\paragraph{A warning first.}
The Latter tail replaces the outer part of the statistical potential of an atom by a Coulomb potential. The attempt from Eq.~\eqref{eq:wrongV} to Eq.~\eqref{eq:wrongE} below is \textbf{wrong}: it gives that tail the charge $Z-N$ and concludes that Ba and La have no bound $f$ orbital. The two comments that precede it supply the premises shared by the attempt and its repair.

\paragraph{At ``the statistical potential''.}
Atomic units are used, with lengths in $a_0$ and energies in hartree unless eV is written. The nucleus is a fixed point charge $Z$, and the $N\le Z$ electrons are nonrelativistic. For a spherical electron density $\rho(r)$, Gauss's law gives the electrostatic potential $\Phi$ through
\begin{equation}\label{eq:gauss}
r\Phi(r)=Z-N+4\pi\int_r^\infty \rho(r')\,r'(r'-r)\,dr' .
\end{equation}
The integral is non-negative and decreases with $r$, so $r\Phi$ falls from $Z$ at the nucleus to $Z-N$ at infinity. For the neutral Thomas--Fermi atom without exchange, $\rho=(2\Phi)^{3/2}/3\pi^2$. With $\Phi=Z\chi(x)/r$ and $x=r/b$, Poisson's equation $\nabla^2\Phi=4\pi\rho$ becomes
\begin{equation}\label{eq:tf}
\chi''=\frac{\chi^{3/2}}{\sqrt{x}},\qquad \chi(0)=1,\quad \chi(\infty)=0,\qquad
b=\left(\frac{9\pi^2}{128Z}\right)^{1/3}.
\end{equation}
An orbital in a fixed potential energy $V(r)$ has a reduced radial function $P(r)$ with
\begin{equation}\label{eq:radial}
-\tfrac12P''+UP=EP,\qquad U=V+\frac{l(l+1)}{2r^2},
\end{equation}
and is called bound if $E<0$. Here Ba and La stand for this model with $Z=N=56$ and $Z=N=57$; all numbers are the model's.

\paragraph{At ``the screening function''.}
Let $\varphi>0$ vanish at infinity and satisfy $\varphi(0)\ge1$ and $\varphi''\le\varphi^{3/2}/\sqrt{x}$. Then $\chi\le\varphi$, because at a positive maximum of $\chi-\varphi$ the second derivative would be at least $(\chi^{3/2}-\varphi^{3/2})/\sqrt{x}>0$, which is impossible. The function $144/x^3$ solves the differential equation and diverges at the origin, so it qualifies. So does $\varphi=(1+x/c)^{-2}$ with $c=3^{2/3}$, for which
\begin{equation}
\frac{\varphi^{3/2}}{\sqrt{x}}-\varphi''=\frac{\bigl(1-\sqrt{x/c}\bigr)^2}{\sqrt{x}\,(1+x/c)^4}\ge0 .
\end{equation}
Since $144Zb^3=81\pi^2/8$, the two bounds read
\begin{equation}\label{eq:bound1}
Z\chi\le\left(\frac{r_\infty}{r}\right)^3,\qquad r_\infty=\left(\frac{81\pi^2}{8}\right)^{1/3}=4.64,
\end{equation}
\begin{equation}\label{eq:bound2}
Z\chi\le\frac{KR}{(r+R)^2},\qquad R=cb,\qquad K=ZR=\left(\frac{81\pi^2Z^2}{128}\right)^{1/3}.
\end{equation}

\paragraph{The attempt (wrong).}
Far outside the electron cloud a test charge sees the net charge $Z-N$. Take this for the tail that acts on an electron:
\begin{equation}\label{eq:wrongV}
V_{\rm w}=-\max\left[\Phi,\ \frac{Z-N}{r}\right]\qquad\text{(wrong)}.
\end{equation}
For a neutral atom the second entry is zero. There is then no matching radius, and $V_{\rm w}=-Z\chi/r$ at every distance.

To look for $f$ levels, compare $V_{\rm w}$ with a soluble potential. Two differentiations show that
\begin{equation}\label{eq:zero}
P_0=\frac{r^{l+1}}{(r+R)^{2l+1}}\quad\text{solves Eq.~\eqref{eq:radial} with}\quad
E=0,\quad V_0=-\frac{(l+1)(2l+1)R}{r(r+R)^2}.
\end{equation}
As $P_0$ has no node, Sturm's oscillation theorem excludes a bound level of angular momentum $l$ in $V_0$. By Eq.~\eqref{eq:bound2}, $V_{\rm w}\ge V_0$ whenever $K\le(l+1)(2l+1)$, and then $V_{\rm w}$ has no such level either. For $l=3$ the condition is $K\le28$, or $Z\le59.3$. Ba has $K=26.96$ and La has $K=27.28$, hence
\begin{equation}\label{eq:wrongE}
\text{number of bound $f$ levels in Ba and La}=0\qquad\text{(wrong)}.
\end{equation}

\paragraph{The symptom.}
The Rydberg series have disappeared. Bargmann's inequality and Eq.~\eqref{eq:bound2} limit the number $\nu_l$ of bound radial levels in $V_{\rm w}$ to
\begin{equation}
\nu_l\le\frac{2}{2l+1}\int_0^\infty r\,|V_{\rm w}|\,dr\le\frac{K}{l+\tfrac12}.
\end{equation}
This is finite for each $l$ and forces $\nu_l=0$ once $l+\tfrac12>K$, so the whole bound spectrum is finite. Yet an electron taken far from a neutral atom leaves a singly charged ion behind and is attracted by $-1/r$. A trial function spread over a shell of radius and thickness $L$ then has kinetic and centrifugal energy proportional to $1/L^2$ and potential energy proportional to $-1/L$. The sum is negative for large $L$, and there are infinitely many disjoint shells of this kind. Each $l$ must therefore have infinitely many bound levels.

Two further checks point to the same line. By Eq.~\eqref{eq:gauss}, $\Phi\ge(Z-N)/r$ for any atom or ion, so the supposed tail changes the potential nowhere. And for hydrogen, $Z=N=1$, one finds $K=1.84<6$, so the test of Eq.~\eqref{eq:zero} denies the atom its $2p$ level.

\paragraph{The faulty line.}
The deductions from Eq.~\eqref{eq:wrongV} are valid for that potential; the fault is Eq.~\eqref{eq:wrongV} itself. A test charge is an extra particle, repelled by all $N$ electrons. An electron of the atom is repelled by the other $N-1$. The pair density $\rho_2$, normalised to $N(N-1)$, expresses this as
\begin{equation}
\int\frac{\rho_2(\mathbf r,\mathbf r')}{\rho(\mathbf r)}\,d^3r'=N-1 ,
\end{equation}
where the integrand is the density of the others when one electron is at $\mathbf r$. If they stay near the nucleus as $r$ grows, the monopole term of their potential gives
\begin{equation}
V\simeq-\frac Zr+\frac{N-1}{r}=-\frac{Z-N+1}{r}.
\end{equation}
The charge $Z-N$ counts the electron among those that screen it, and so adds a spurious self-repulsion $1/r$ at large distance.

\paragraph{The mended line.}
Equation~\eqref{eq:gauss}, with $N-1$ in place of $N$, shows that a spherical cloud of the other electrons cannot screen the nucleus below the charge $Z-N+1$. Latter's prescription, which defines the mended model, keeps $\Phi$ where it respects this floor and uses the floor elsewhere:
\begin{equation}\label{eq:latter}
V=-\max\left[\Phi,\ \frac{Z-N+1}{r}\right].
\end{equation}
For $N=1$ this gives $V=-Z/r$ at all $r$, which repairs hydrogen. For $N\ge2$ the decreasing function $r\Phi$ starts above $Z-N+1$ and ends below it, so the two entries cross once, at the matching radius $r_L$. For the neutral atom
\begin{equation}\label{eq:match}
Z\chi(r_L/b)=1,\qquad
V=\begin{cases}-Z\chi(r/b)/r,& r\le r_L,\\ -1/r,& r\ge r_L.\end{cases}
\end{equation}
Because $V\le-1/r$ everywhere, the min--max principle gives
\begin{equation}\label{eq:rydberg}
E_{nl}\le-\frac{1}{2n^2},\qquad n=l+1,\ l+2,\ \dots,
\end{equation}
where $n-l-1$ counts the radial nodes. An infinite series is restored for each $l$.

\paragraph{At ``solve for the matching radius''.}
Equation~\eqref{eq:bound1} already gives $r_L\le r_\infty$. To find $r_L$ itself, use Majorana's variables $t$ and $u$, defined by
\begin{equation}
t^6=\frac{x^3\chi}{144},\qquad s=3t^2u=-\frac{x\chi'}{\chi}.
\end{equation}
The definitions give $d\ln t/d\ln x=(1-t^2u)/2$, and Eq.~\eqref{eq:tf} gives $ds/d\ln x=s+s^2-12t^3$. Eliminating $x$ leaves a first-order equation and a quadrature:
\begin{equation}\label{eq:majorana}
\frac{du}{dt}=\frac{8(tu^2-1)}{1-t^2u},\qquad
I(t)=\int_0^t\frac{t'u(t')}{1-t'^2u(t')}\,dt',
\end{equation}
\begin{equation}\label{eq:param}
\chi=e^{-6I},\qquad x=144^{1/3}\,t^2e^{2I}.
\end{equation}
The nucleus is at $t=0$. By Sommerfeld's asymptotic law $\chi\simeq144/x^3$, infinity is at $t=u=1$.

Put $\tau=1-t$ and $u=1+\sum_{k\ge1}p_k\tau^k$, and clear the denominator in the differential equation. The first order in $\tau$ gives $p_1^2-18p_1+8=0$. For $t$ to rise towards 1, the quantity $1-t^2u=(2-p_1)\tau+O(\tau^2)$ must be positive, which selects $p_1=9-\sqrt{73}$. For $k\ge2$ the order $\tau^k$ is linear in $p_k$, with coefficient $2(k+8)-(k+1)p_1$, and fixes $p_k$ from its predecessors. The numbers below use the terms through $k=20$.

At the switch $\chi=1/Z$, so $e^{2I}=Z^{1/3}$, and Eq.~\eqref{eq:param} reduces to
\begin{equation}\label{eq:rL}
r_L=r_\infty t_L^2,\qquad 6I(t_L)=\ln Z .
\end{equation}
Since $I$ increases from zero to infinity on $0\le t<1$, the radius $r_L$ increases with $Z$ and tends to $r_\infty$ from below.

\paragraph{At ``corrections to the limit''.}
Write $2\lambda=2-p_1=\sqrt{73}-7$. The integrand of $I$ has a simple pole $1/(2\lambda\tau)$ at $t=1$, so
\begin{equation}
I=-\frac{\ln\tau}{2\lambda}+J+O(\tau),\qquad
J=\int_0^1\left[\frac{tu}{1-t^2u}-\frac{1}{2\lambda(1-t)}\right]dt .
\end{equation}
Equation~\eqref{eq:rL} then gives $\tau_L\simeq e^{2\lambda J}Z^{-\lambda/3}$. With $t_L^2=1-2\tau_L+\tau_L^2$,
\begin{equation}\label{eq:limit}
r_L=r_\infty\left[1-CZ^{-\lambda/3}+O\bigl(Z^{-2\lambda/3}\bigr)\right],\qquad
\frac{\lambda}{3}=0.257,\qquad C=2\exp(2\lambda J)=1.23.
\end{equation}
For Ba the unexpanded Eq.~\eqref{eq:rL} gives $r_L/r_\infty=0.585$. The table below uses that equation.

\paragraph{The size of the error: the two $f$ wells.}
For the neutral atom the slip raises the potential energy by
\begin{equation}
V_{\rm w}-V=\frac{\max[\,0,\ 1-Z\chi\,]}{r},
\end{equation}
which vanishes inside $r_L$ and approaches $1/r$ far outside. For $l=3$ the centrifugal term is $6/r^2$, and inside $r_L$ the condition $dU/dr=0$ becomes
\begin{equation}
Zr\chi\,(1+3t^2u)=12 .
\end{equation}
With Eq.~\eqref{eq:param}, its roots locate the minimum of the inner well and the top of the barrier beyond it. Outside $r_L$ the mended curve is $U=-1/r+6/r^2$, which has an outer well with its minimum $-1/24$ at $r=12$. The wrong curve $U_{\rm w}=V_{\rm w}+6/r^2$ is positive throughout that region: there $Z\chi$ is at most the smaller of 1 and $(r_\infty/r)^3$, so $rZ\chi\le r_\infty<6$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Ba & La\\
\hline
Matching radius $r_L$ ($a_0$) & $2.71$ & $2.72$\\
Inner minimum, radius ($a_0$) & $0.415$ & $0.399$\\
Inner minimum, $U$ (eV) & $-41$ & $-54$\\
Barrier top, radius ($a_0$) & $1.40$ & $1.43$\\
Barrier top, $U$ (eV) & $19$ & $19$\\
Mended $U$ at $r=12$ (eV) & $-1.13$ & $-1.13$\\
Wrong $U_{\rm w}$ at $r=12$ (eV) & $1.06$ & $1.06$\\
\hline
\end{tabular}
\end{center}

The inner minimum and the barrier top both lie inside $r_L$, so inspecting them cannot reveal the slip. The inner well dips below zero in both atoms, but $K<28$ shows that it binds no $f$ level without the tail. At the bottom of the outer well the error in Ba is $2.19$~eV, and it reverses the sign of $U$.

The effective potential energy for $l=3$ is plotted for Ba, $Z=N=56$, at radii beyond $r_L$. The wrong $U_{\rm w}$ stays positive: it lies between the centrifugal term $6/r^2$ and the lower bound obtained by replacing $Z\chi$ with the smaller of the right sides of Eqs.~\eqref{eq:bound1} and~\eqref{eq:bound2}. The mended $U$ instead forms the outer well, whose bottom lies below the hydrogenic $4f$ level at $-0.85$~eV.

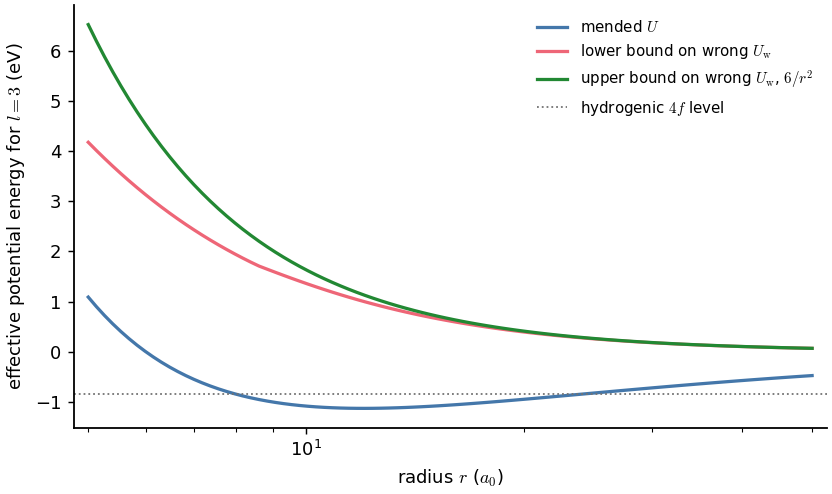

\paragraph{The size of the error: the $4f$ level.}
Equation~\eqref{eq:rydberg} gives the upper bound $E_{4f}\le-1/32$, or $-0.8504$~eV. Replacing $Z\chi$ by its bound from Eq.~\eqref{eq:bound2} deepens the potential and yields lower bounds $E^-_{nf}$. With $r=e^y$ and $P=r^{1/2}w(y)$, they are the eigenvalues of
\begin{equation}
-\frac12\frac{d^2w}{dy^2}+\left\{\frac{49}{8}-r\max\left[\frac{KR}{(r+R)^2},\ 1\right]\right\}w=E^-r^2w .
\end{equation}
Diagonalisation in a sinc basis of spacing $0.2$ on $-4\le y\le5$ gives $E^-_{4f}=-0.8506$~eV for Ba and $-0.8506$~eV for La. In both atoms the upper and lower bounds differ by less than one part in a thousand.

The same bounds locate the orbital. Let $S$ be its overlap with the normalised hydrogenic $4f$ function $P\propto r^4e^{-r/4}$, whose mean radius is $18\,a_0$. The mean energy of that function in $V$ is at most $-1/32$. Expanded in the eigenfunctions of $V$, the same energy is at least $S^2E^-_{4f}+(1-S^2)E^-_{5f}$. Hence
\begin{equation}
S^2\ge\frac{E^-_{5f}+1/32}{E^-_{5f}-E^-_{4f}},
\end{equation}
and the right side is $0.9992$ for Ba and $0.9991$ for La. In this model the $4f$ orbital of both atoms therefore lies in the outer well, the one that the slip removes. The error is the entire $4f$ binding energy of $0.85$~eV, together with every higher member of the $nf$ series.